Dear Lena,

A lattice gas with $N$ equivalent spin states can host a gauge field that nobody has put there. The five problems below derive it from the $CP^{N-1}$ model and end with your $^{173}$Yb atoms, for which $N=6$.

The conventions are these. Lengths and wave numbers describe a plane with coordinates $x_1$ (position along the lattice) and $x_2=v\tau$, where $\tau$ is imaginary time and $v$ the spin-wave velocity. Until Problem 5 I set $\hbar=v=1$, so that energies are inverse lengths. The field $z$ has $N$ complex components, and the action is
\begin{equation}
S=\frac1g\int d^2x\,|D_\mu z|^2,\qquad D_\mu=\partial_\mu-iA_\mu,\qquad z^\dagger z=1 .
\label{eq:model}
\end{equation}
The weight is $e^{-S}$, and repeated indices are summed. The field $A_\mu$ has no derivative term of its own. Setting the variation of $S$ with respect to $A_\mu$ to zero gives $A_\mu=-iz^\dagger\partial_\mu z$, so at this stage $A_\mu$ is a shorthand for the spin texture. A local phase change $z\to e^{i\alpha}z$, $A_\mu\to A_\mu+\partial_\mu\alpha$ leaves $S$ unchanged. The limit taken is $N\to\infty$ at fixed $gN$. Wave numbers along $x_1$ are cut off at $|k_1|<\Lambda$, while $k_2$ is unrestricted, as suits a spatial lattice in continuous time.

\subsection*{Problem 1: the mass}
Show that the constraint $z^\dagger z=1$ gives the $z$ quanta a mass $m$, find it as a function of $g$, and say how $m$ can be read from spin correlations.

\paragraph{Solution.} Rescale $z\to\sqrt g\,z$ and impose the constraint with a multiplier field $\lambda$:
\begin{equation}
S=\int d^2x\left[|D_\mu z|^2+i\lambda\left(z^\dagger z-\frac1g\right)\right].
\end{equation}
The integral over $z$ is Gaussian. Each component contributes one inverse determinant, hence
\begin{equation}
S_{\rm eff}=N\,{\rm Tr}\ln(-D_\mu D_\mu+i\lambda)-\frac1g\int d^2x\,i\lambda .
\label{eq:seff}
\end{equation}
Both terms are proportional to $N$ when $gN$ is fixed, so the integrals over $\lambda$ and $A_\mu$ are governed by a saddle point. I take the uniform one, $A_\mu=0$ and $i\lambda=m^2$. Setting the derivative with respect to $m^2$ to zero gives
\begin{equation}
\frac1g=N\int\frac{d^2k}{(2\pi)^2}\frac1{k^2+m^2}.
\label{eq:gap}
\end{equation}
The $k_2$ integral yields $1/(2\sqrt{k_1^2+m^2})$, and the remaining one is elementary:
\begin{equation}
\frac1g=\frac{N}{4\pi}\int_{-\Lambda}^{\Lambda}\frac{dk_1}{\sqrt{k_1^2+m^2}}
=\frac{N}{2\pi}\,{\rm arsinh}\frac{\Lambda}{m}.
\end{equation}
The right-hand side falls steadily from infinity to zero as $m$ grows from zero to infinity. Every positive $g$ therefore has one solution,
\begin{equation}
m=\frac{\Lambda}{\sinh(2\pi/gN)}\;\longrightarrow\;2\Lambda\,e^{-2\pi/gN}\qquad(gN\to0).
\label{eq:mass}
\end{equation}
The mass is exponentially small in the inverse coupling.

For the correlations, take a spin operator $z^\dagger Tz$ with a traceless Hermitian matrix $T$. At $N\to\infty$ the $z$ quanta are free with mass $m$, and their propagator at distance $r\gg1/\Lambda$ is $K_0(mr)/2\pi$. The spin correlator contains two of them:
\begin{equation}
\langle z^\dagger Tz(r)\;z^\dagger Tz(0)\rangle\propto K_0(mr)^2\;\longrightarrow\;\frac{\pi}{2mr}\,e^{-2mr}\qquad(mr\to\infty).
\label{eq:corr}
\end{equation}
The exponential decay length of the spin correlations is thus $\ell_s=1/(2m)$: a spin flip is carried by a pair.

\subsection*{Problem 2: the induced field term}
Find the leading term that the $z$ loop induces for a weak, slowly varying $A_\mu$.

\paragraph{Solution.} Exchanging $z$ and $z^*$ while reversing $A_\mu$ leaves the theory unchanged. Hence $S_{\rm eff}$ is even in $A_\mu$, and no term mixes one $A_\mu$ with one fluctuation of $\lambda$. Phase invariance forbids a term $A_\mu A_\mu$. What remains at lowest order in derivatives is a constant times $F_{\mu\nu}F_{\mu\nu}$, with $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$. A uniform field $F_{12}=B>0$ suffices to find the constant.

In this field $-D_\mu D_\mu$ has the Landau levels $(2n+1)B$, $n=0,1,2,\dots$, each with $B/2\pi$ states per unit area. The difference of two logarithms is
\begin{equation}
\ln a-\ln b=-\int_0^\infty\frac{ds}{s}\left(e^{-as}-e^{-bs}\right).
\end{equation}
Two sums are needed, one with the field and one without:
\begin{equation}
\frac{B}{2\pi}\sum_{n=0}^{\infty}e^{-(2n+1)Bs}=\frac{B}{4\pi\sinh Bs},\qquad
\int\frac{d^2k}{(2\pi)^2}e^{-k^2s}=\frac1{4\pi s}.
\end{equation}
The action per unit area, measured from its value at $B=0$, follows as
\begin{equation}
w(B)=\frac{N}{4\pi}\int_0^\infty\frac{ds}{s^2}\,e^{-m^2s}\left(1-\frac{Bs}{\sinh Bs}\right).
\end{equation}
The bracket starts as $B^2s^2/6$, so the integral converges at small $s$ and the cutoff drops out for $\Lambda/m\to\infty$. The field also shifts the saddle value of $i\lambda$ by an amount of order $B^2$. Since the action is stationary there, this changes $w$ first at order $B^4$. Therefore
\begin{equation}
w(B)=\frac{N}{24\pi}B^2\int_0^\infty ds\,e^{-m^2s}+O(B^4)=\frac{NB^2}{24\pi m^2}+O(B^4).
\end{equation}
With $F_{\mu\nu}F_{\mu\nu}=2B^2$ the induced action reads
\begin{equation}
S_A=\int d^2x\,\frac{N}{48\pi m^2}F_{\mu\nu}F_{\mu\nu}
=\int d^2x\,\frac{F_{12}^2}{2e^2},\qquad e^2=\frac{12\pi m^2}{N}.
\label{eq:maxwell}
\end{equation}
The shorthand has become a gauge field with its own dynamics, and the $z$ quanta carry unit charge under it. The result holds for wave numbers small compared with $m$. The prefactor $N$ makes fluctuations of $A_\mu$ of order $N^{-1/2}$, so higher powers of $A_\mu$ drop out at leading order.

\subsection*{Problem 3: confinement}
Find the energy of two static charges $+1$ and $-1$ at separation $R$. Then find the levels of a bound pair of $z$ quanta at large $N$, and the separation at which the string can pay for a new pair.

\paragraph{Solution.} A static pair that lives for an imaginary time $T$ multiplies the weight by $e^{i\oint A}=e^{i\int_D F_{12}}$, where $D$ is a rectangle of area $RT$. In the plane, $F_{12}$ may be used as the integration variable in place of the gauge-fixed $A_\mu$, because the two are linearly related. By \eqref{eq:maxwell} it is then a Gaussian variable, independent at each point:
\begin{equation}
\langle F_{12}(x)F_{12}(y)\rangle=e^2\,\delta^2(x-y).
\label{eq:white}
\end{equation}
The flux through $D$ has variance $e^2RT$, which gives
\begin{equation}
\left\langle e^{i\int_DF_{12}}\right\rangle=e^{-e^2RT/2},\qquad
V(R)=\sigma R,\qquad \sigma=\frac{e^2}{2}=\frac{6\pi m^2}{N}.
\label{eq:tension}
\end{equation}
The energy grows linearly, under the premise $R\gg1/m$ inherited from Problem 2.

Now let the charges be a slow $z$ quantum and its antiparticle, in a spin state that is not a singlet, so that they cannot annihilate. The reduced mass is $m/2$. With the linear energy as the interaction, the relative motion obeys
\begin{equation}
-\frac1m\psi''+\sigma|r|\psi=\varepsilon\psi .
\end{equation}
In units of the length $\ell=(m\sigma)^{-1/3}$ this is Airy's equation on either side of $r=0$. The solutions that decay are ${\rm Ai}(|r|/\ell-c)$. Even states require ${\rm Ai}'(-c)=0$ and odd states ${\rm Ai}(-c)=0$, so that
\begin{equation}
E_n=2m+c_n\,m\left(\frac{6\pi}{N}\right)^{2/3},\qquad \ell=\frac1m\left(\frac{N}{6\pi}\right)^{1/3}.
\label{eq:airy}
\end{equation}
The two lowest coefficients are $c_0=$ 1.019 and $c_1=$ 2.338. As $N\to\infty$ the size $\ell$ exceeds $1/m$ without bound, so the slow motion and the linear law are consistent with each other.

The string energy reaches the rest energy $2m$ of a new pair at
\begin{equation}
R_b=\frac{2m}{\sigma}=\frac{N}{3\pi m}.
\label{eq:break}
\end{equation}
The linear law therefore has an interval of its own, $1/m\ll R<R_b$, if $N\gg3\pi$.

\subsection*{Problem 4: topological charge}
Let the weight contain the extra factor $e^{i\theta Q}$, with $Q=\int d^2x\,F_{12}/2\pi$. Find the ground-state energy per length $\epsilon(\theta)$, the susceptibility $\chi=\langle Q^2\rangle/V$ at $\theta=0$ for a large area $V$, and the string tension at $\theta\neq0$.

\paragraph{Solution.} Close the plane into a torus of area $V$. The phase of $z$ must match after each turn, which makes $Q$ an integer. Write $F_{12}=2\pi Q/V+f$ with $\int f=0$. The cross term in the action vanishes, and the integral over $f$ does not depend on $Q$. Up to this common factor,
\begin{equation}
Z(\theta)=\sum_{Q}e^{-2\pi^2Q^2/(e^2V)+i\theta Q}
=\sqrt{\frac{e^2V}{2\pi}}\sum_{n}\exp\left[-\frac{e^2V}{2}\left(n-\frac{\theta}{2\pi}\right)^2\right],
\label{eq:poisson}
\end{equation}
where both sums run over all integers and the second form is Poisson's summation formula. For $V\to\infty$ the smallest exponent wins. When $|\theta|<\pi$ this is $n=0$:
\begin{equation}
\epsilon(\theta)=\frac{e^2\theta^2}{8\pi^2}=\frac12\chi\theta^2 .
\label{eq:theta}
\end{equation}
Two derivatives of $-\ln Z/V$ with respect to $\theta$ give $\langle Q^2\rangle/V$ at $\theta=0$, hence
\begin{equation}
\chi=\frac{e^2}{4\pi^2}=\frac{3m^2}{\pi N}.
\label{eq:chi}
\end{equation}

For the string, return to the plane. The angle and the charge pair together multiply the weight by $e^{i\int JF_{12}}$, with $J=\theta/2\pi$ outside $D$ and $J=\theta/2\pi\pm1$ inside. The sign tells which charge stands on the left. By \eqref{eq:white} the average is $\exp(-\frac12e^2\int J^2)$. Dividing by the average without the pair leaves the tension
\begin{equation}
\sigma_\pm=\frac{e^2}{2}\left[\left(1\pm\frac{\theta}{2\pi}\right)^2-\left(\frac{\theta}{2\pi}\right)^2\right]
=\frac{e^2}{2}\left(1\pm\frac{\theta}{\pi}\right).
\end{equation}
One ordering of the charges pulls harder than the other, and the weaker tension goes to zero as $\theta\to\pi$.

The field behind \eqref{eq:theta} follows from the stationary point of $F_{12}^2/2e^2-i\theta F_{12}/2\pi$. Its size is
\begin{equation}
|F_{12}|=\frac{e^2|\theta|}{2\pi}=\frac{6m^2|\theta|}{N}.
\label{eq:field}
\end{equation}
The weak-field premise of Problem 2, $|F_{12}|\ll m^2$, is met for all $|\theta|<\pi$ when $N\to\infty$. At finite $N$ it asks for $|\theta|\ll N/6$.

\subsection*{Problem 5: six-component ytterbium in a lattice}
Apply the results to $^{173}$Yb atoms with six equivalent spin states in a one-dimensional optical lattice. Find the energy scale, the correlation length and the response to $\theta$, and decide whether a long string can be seen.

\paragraph{Solution.} The premise is a model. I assume that the slow spin waves of the lattice gas obey \eqref{eq:model} with $N=6$ and $\theta=0$, and that the temperature is far below the mass scale. I do not derive this from the interaction between the atoms. The assumed parameters are a lattice spacing $d=$ 400 nm, which sets $\Lambda=\pi/d$, and a velocity $v=$ 0.02 cm/s. The three trial couplings are also assumed: $g=$ 0.2, 0.25 and 0.3. The leading large-$N$ formulas are used at $N=6$.

With $\hbar$ and $v$ restored, the mass scale is $\Delta=\hbar vm$. The energy per site in \eqref{eq:theta} is $\frac12\kappa\theta^2$ with
\begin{equation}
\kappa=\hbar v\,d\,\chi=\frac{3\hbar v\,d\,m^2}{\pi N}.
\label{eq:kappa}
\end{equation}
Equations \eqref{eq:mass}, \eqref{eq:corr} and \eqref{eq:kappa} give the following values, where $h=2\pi\hbar$:

\begin{center}
\begin{tabular}{ccccc}
$g$ & $\ell_s/d$ & $\Delta/h$ (Hz) & $\Delta/k_B$ (K) & $\kappa/h$ (Hz)\\
\hline
0.2 & 15.0 & 2.66 & 1.28 × 10⁻¹⁰ & 0.0142\\
0.25 & 5.25 & 7.58 & 3.64 × 10⁻¹⁰ & 0.115\\
0.3 & 2.61 & 15.3 & 7.32 × 10⁻¹⁰ & 0.465
\end{tabular}
\end{center}

In all three rows $m$ is less than a tenth of $\Lambda$. The fourth column is the temperature scale that your gas must stay well below.

Can you pull a long string? Equation \eqref{eq:break} gives $mR_b=$ 0.637 at $N=6$. The string energy would reach $2m$ before the separation reaches $1/m$, where the linear law has not yet set in. The bound-state formula agrees: its lowest level would lie 2.19 $m$ above $2m$, which contradicts the slow motion assumed in \eqref{eq:airy}. So the model offers no interval of linear energy at $N=6$, and I would not design the experiment around one.

$N$ is varied in the plot, which shows the breaking separation $R_b$ and the bound-pair size $\ell$ at $\theta=0$, both in units of $1/m$. At $N=6$ both lie below $1/m$. The breaking separation passes $1/m$ only at $N=3\pi$, and the interval between the two opens slowly from there.

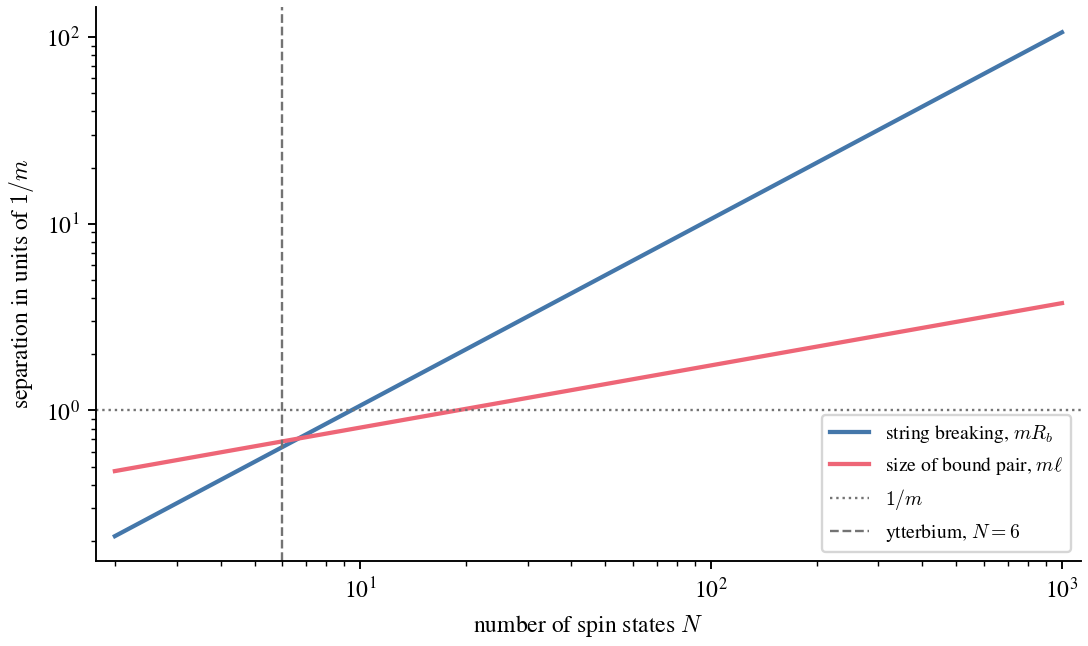

The response to $\theta$ is the better target. Suppose a modulation of the lattice produces a small angle, assumed to be $\theta=$ 0.3. By \eqref{eq:field} the field is then 0.30 $m^2$. For $g=$ 0.25 and a segment of 100 sites, which is more than nine times as long as $1/m$, the ground-state energy divided by $h$ rises by
\begin{equation}
\frac{\Delta E}{h}=\frac{N_s\,\kappa\,\theta^2}{2h},
\end{equation}
with $N_s$ the number of sites. This amounts to 0.518 Hz.

The coupling $g$ need not be known for a comparison. Measure $\ell_s$ from the spin correlations, obtain $\chi$ from the curvature of the energy in $\theta$, and form the product in which $m$ cancels:
\begin{equation}
\chi\,\ell_s^2=\frac{3}{4\pi N}.
\label{eq:final}
\end{equation}
At $N=6$ the right-hand side is 0.0398. The numbers carry one caution that the derivation itself supplies: $e^2/m^2=12\pi/N$ equals 6.28 here, so the gauge coupling is not small on the scale of the mass, and \eqref{eq:final} is a leading-order estimate of the model.

Yours,

Tomas